## Sharp yield bounds from the mean and variance of the defect density

A mixed Poisson yield model has two ingredients: a Poisson law for the number of fatal defects on a die, and a mixing law for how the Poisson mean varies from die to die. This section fixes the mean and the variance of the mixing law, leaves its shape free, and determines every yield that remains possible.

### Premises and conventions

1. Each die has a random Poisson mean $\Lambda\ge 0$. Given $\Lambda$, the number $N$ of fatal defects on the die is Poisson distributed with mean $\Lambda$.
2. The mixing law has finite moments $\mathrm E[\Lambda]=m>0$ and $\operatorname{Var}[\Lambda]=v\ge 0$.
3. A die is good if and only if $N=0$. The yield $Y$ is the probability of this event.

If the defect density $D$ is constant over a die of critical area $A$, then $\Lambda=AD$, so that
$$m=A\,\mathrm E[D],\qquad v=A^2\operatorname{Var}[D].$$
Both $m$ and $v$ are pure numbers.

The variance $v$ belongs to $\Lambda$ and differs from the variance of the count. For a Poisson variable, $\mathrm E[N\mid\Lambda]=\Lambda$ and $\mathrm E[N(N-1)\mid\Lambda]=\Lambda^2$. Averaging over $\Lambda$ gives $\mathrm E[N]=m$ and $\mathrm E[N(N-1)]=m^2+v$, hence
$$\operatorname{Var}[N]=(m^2+v)+m-m^2=m+v .$$
A count variance must therefore be reduced by the mean count before it is used as $v$.

The Poisson probability of zero defects is $e^{-\Lambda}$. Averaging it over the dice gives
$$Y=\mathrm E\!\left[e^{-\Lambda}\right].$$
The problem is to find the range of this expectation over all laws on $[0,\infty)$ with mean $m$ and variance $v$.

### Statement

Define
$$p=\frac{m^2}{m^2+v},\qquad b=\frac mp=m+\frac vm,\qquad U(m,v)=1-p+p\,e^{-m/p}.$$

**Theorem.** Under the premises above,
$$e^{-m}\le Y\le U(m,v).$$
For $v=0$ both bounds equal $e^{-m}$. For $v>0$ the set of attainable yields is the interval $(e^{-m},\,U(m,v)]$. The upper end is attained by one mixing law, which has probability $1-p$ at $\Lambda=0$ and probability $p$ at $\Lambda=b$. The lower end is approached but not attained.

If $v=0$, then $\Lambda=m$ with probability one and $p=1$, which settles that case. The proof below takes $v>0$, so that $0<p<1$.

### Lower bound

The function $e^{-x}$ is strictly convex, so it lies above its tangent at $x=m$:
$$e^{-x}\ge e^{-m}\left[1-(x-m)\right],$$
with equality at $x=m$ and nowhere else. Put $x=\Lambda$ and take the expectation. The linear term vanishes because $\mathrm E[\Lambda-m]=0$, and
$$Y\ge e^{-m}.$$
Equality would require $\Lambda=m$ with probability one, which contradicts $v>0$. Hence $Y>e^{-m}$.

### Upper bound: a quadratic majorant

The expectation of a quadratic polynomial in $\Lambda$ is fixed by $m$ and $v$. A quadratic $q$ with $q(x)\ge e^{-x}$ for all $x\ge0$ therefore gives an upper bound on $Y$. The bound can be attained if $q$ meets $e^{-x}$ at the points that carry the probability.

**Construction.** Let $q(x)=1-\beta x+\gamma x^2$, which satisfies $q(0)=1=e^{0}$. Require contact with equal slope at $x=b$:
$$1-\beta b+\gamma b^2=e^{-b},\qquad -\beta+2\gamma b=-e^{-b}.$$
The second equation gives $\beta=2\gamma b+e^{-b}$. Inserting this in the first gives
$$1-\gamma b^2-b\,e^{-b}=e^{-b},$$
and therefore
$$\gamma=\frac{1-(1+b)e^{-b}}{b^2},\qquad
\beta=\frac{2-(2+b)e^{-b}}{b}.$$

**Proof that $q$ is a majorant.** Set $h(x)=q(x)-e^{-x}$. By construction,
$$h(0)=0,\qquad h(b)=0,\qquad h'(b)=0.$$
The third derivative of a quadratic is zero, so
$$h'''(x)=e^{-x}>0,$$
and $h'$ is strictly convex. Rolle's theorem, applied to $h$ on $[0,b]$, supplies a point $c$ with $0<c<b$ and $h'(c)=0$. A strictly convex function has at most two zeros, so $c$ and $b$ are all the zeros of $h'$. Strict convexity also fixes the signs: $h'>0$ on $[0,c)$, $h'<0$ on $(c,b)$ and $h'>0$ on $(b,\infty)$.

Thus $h$ rises from zero on $[0,c]$, falls back to zero on $[c,b]$, and rises again beyond $b$. It follows that
$$q(x)\ge e^{-x}\quad(x\ge0),$$
with equality at $x=0$ and $x=b$ and at no other point of $[0,\infty)$.

**Expectation.** From the definition of $b$, $\mathrm E[\Lambda^2]=m^2+v=mb$. Hence
$$Y\le \mathrm E[q(\Lambda)]=1-\beta m+\gamma mb=1-m(\beta-\gamma b).$$
The slope condition $\beta=2\gamma b+e^{-b}$ gives
$$\beta-\gamma b=\gamma b+e^{-b}
=\frac{1-(1+b)e^{-b}}{b}+e^{-b}
=\frac{1-e^{-b}}{b}.$$
Since $m/b=p$,
$$Y\le 1-p\left(1-e^{-b}\right)=1-p+p\,e^{-m/p}=U(m,v).$$

**Equality.** The nonnegative variable $q(\Lambda)-e^{-\Lambda}$ has zero expectation if and only if it vanishes with probability one. This means that $\Lambda$ takes values in $\{0,b\}$. The mean then forces $P(\Lambda=b)=m/b=p$ and $P(\Lambda=0)=1-p$. This law has second moment $pb^2=mb=m^2+v$, so it also has the required variance. It is therefore the unique law that attains the upper bound.

### Every yield between the bounds

A one-parameter family of two-point laws connects the two ends. For $0<w\le p$, let $\Lambda$ take the values
$$\lambda_-(w)=m-\sqrt{\frac{v\,w}{1-w}},\qquad
\lambda_+(w)=m+\sqrt{\frac{v(1-w)}{w}}$$
with probabilities $1-w$ and $w$.

The deviations from $m$, weighted by their probabilities, are $-\sqrt{vw(1-w)}$ and $+\sqrt{vw(1-w)}$. They cancel, so the mean is $m$. The variance is
$$(1-w)\frac{vw}{1-w}+w\,\frac{v(1-w)}{w}=vw+v(1-w)=v.$$

The lower value must not be negative. This requires $vw/(1-w)\le m^2$, which is equivalent to $w\le m^2/(m^2+v)=p$. The whole family thus satisfies the premises. Its yield is
$$Y(w)=(1-w)e^{-\lambda_-(w)}+w\,e^{-\lambda_+(w)}.$$

At $w=p$ one has $w/(1-w)=m^2/v$, so $\lambda_-=0$ and $\lambda_+=m+v/m=b$. This is the extremal law, and $Y(p)=U(m,v)$.

As $w\to0$, $\lambda_-(w)\to m$, while the second term of $Y(w)$ lies between $0$ and $w$. Hence
$$\lim_{w\to0}Y(w)=e^{-m}.$$
In this limit a vanishing fraction of the dice carries the entire variance, because $w(\lambda_+-m)^2=v(1-w)\to v$.

The function $Y(w)$ is continuous on $(0,p]$. By the intermediate value theorem it takes every value in $(e^{-m},U(m,v)]$. The two bounds exclude all other values, and the theorem is proved.

### Dependence on the variance

**Monotonicity.** Write $U=g(p)$ with $g(p)=1-p+p\,e^{-m/p}$ and set $t=m/p>0$. Differentiation gives
$$g'(p)=-1+(1+t)e^{-t}<0,$$
because $e^t>1+t$ for $t>0$. At fixed $m$, $p$ decreases strictly as $v$ grows, so $U$ increases strictly with $v$. Its limits are $e^{-m}$ for $v\to0$ and $1$ for $v\to\infty$, where $p\to0$.

Two consequences follow.

- *Variance known up to a cap.* If $\operatorname{Var}[\Lambda]\le V$, then $e^{-m}\le Y\le U(m,V)$. Both ends are attained, the lower one by the constant law $\Lambda=m$.
- *Smallest variance for a given yield.* Let $e^{-m}<y<1$. The equation $U(m,v_*)=y$ has exactly one solution $v_*>0$, since $U$ is continuous and strictly increasing from $e^{-m}$ to $1$. A law with mean $m$ and variance $v<v_*$ has $Y\le U(m,v)<y$. Hence every mixing law with mean $m$ and yield $y$ has variance at least $v_*$, and the extremal two-point law attains this minimum.

**Small variance.** At $v=0$, $p=1$ and $dp/dv=-1/m^2$. The chain rule gives
$$U(m,v)-e^{-m}=v\,\frac{1-(1+m)e^{-m}}{m^2}+O(v^2).$$
To first order, the width of the yield interval is proportional to the variance.

### A gamma law inside the interval

Let $\Lambda$ have a gamma law with shape $k$ and scale $\theta$. Its mean is $k\theta$ and its variance is $k\theta^2$, so matching the two moments requires
$$\theta=\frac vm,\qquad k=\frac{m^2}{v}.$$
The yield is
$$Y_\Gamma=\int_0^\infty e^{-x}\,\frac{x^{k-1}e^{-x/\theta}}{\Gamma(k)\,\theta^k}\,dx
=\frac{1}{\theta^k}\left(1+\frac1\theta\right)^{-k}
=\left(1+\frac vm\right)^{-m^2/v}.$$
The mixed count is then negative binomial. Since the gamma law is not a two-point law, $e^{-m}<Y_\Gamma<U(m,v)$.

Its position for small $v$ follows from
$$\ln Y_\Gamma=-\frac{m^2}{v}\ln\!\left(1+\frac vm\right)=-m+\frac v2+O(v^2),$$
which gives $Y_\Gamma-e^{-m}=\tfrac12 v\,e^{-m}+O(v^2)$. Division by the width of the interval yields
$$\lim_{v\to0}\frac{Y_\Gamma-e^{-m}}{U-e^{-m}}=\frac{m^2}{2\,(e^m-1-m)}.$$
This fraction is below 1, because the exponential series gives $e^m-1-m>m^2/2$.

### Numerical illustration: a logic product

Consider a model logic product whose Poisson mean per die has average $m=$ 0.5 and variance $v=$ 0.1. The corresponding variance of the defect count is $m+v=$ 0.60.

The parameters of the extremal law are
$p=$ 0.7143 and $b=$ 0.700. A fraction 0.2857 of the dice then has zero defect density, and the remaining dice have a Poisson mean of 0.700. The bounds are
$e^{-m}=$ 0.6065 and $U=$ 0.6404, so the two moments confine the yield to an interval of width 0.0339.

To show the approach to the lower end, take the two-point family with an assumed weight $w=$ 0.0001. Its values are $\lambda_-=$ 0.4968 and $\lambda_+=$ 32.12. The gamma law with the same moments has shape $k=$ 2.5 and scale $\theta=$ 0.20.

| Mixing law or bound | Yield |
|---|---:|
| Lower bound, not attained | 0.6065 |
| Two-point law with the assumed small weight | 0.6084 |
| Gamma law | 0.6339 |
| Two-point law with an atom at zero density | 0.6404 |

The last three laws have the same mean and the same variance, so their different yields come from the shape of the mixing law. The gamma yield lies at a fraction 0.809 of the way from the lower to the upper bound; the small-variance limit of this fraction at the same $m$ is 0.840.

Read in the other direction, the gamma yield and the mean alone imply a variance of at least $v_*=$ 0.0799, which is smaller than the variance 0.1 of the gamma law itself.

The interval of possible yields widens as the variance grows, and the gamma yield rises inside it while falling further below the upper bound. The plot shows the two bounds and $Y_\Gamma$ against $v$, with the mean held at $m=$ 0.5.

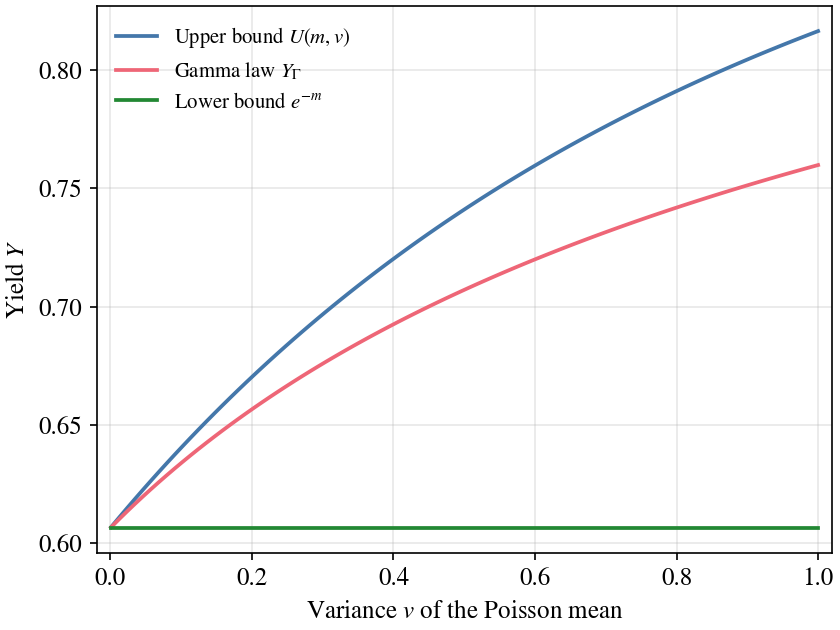

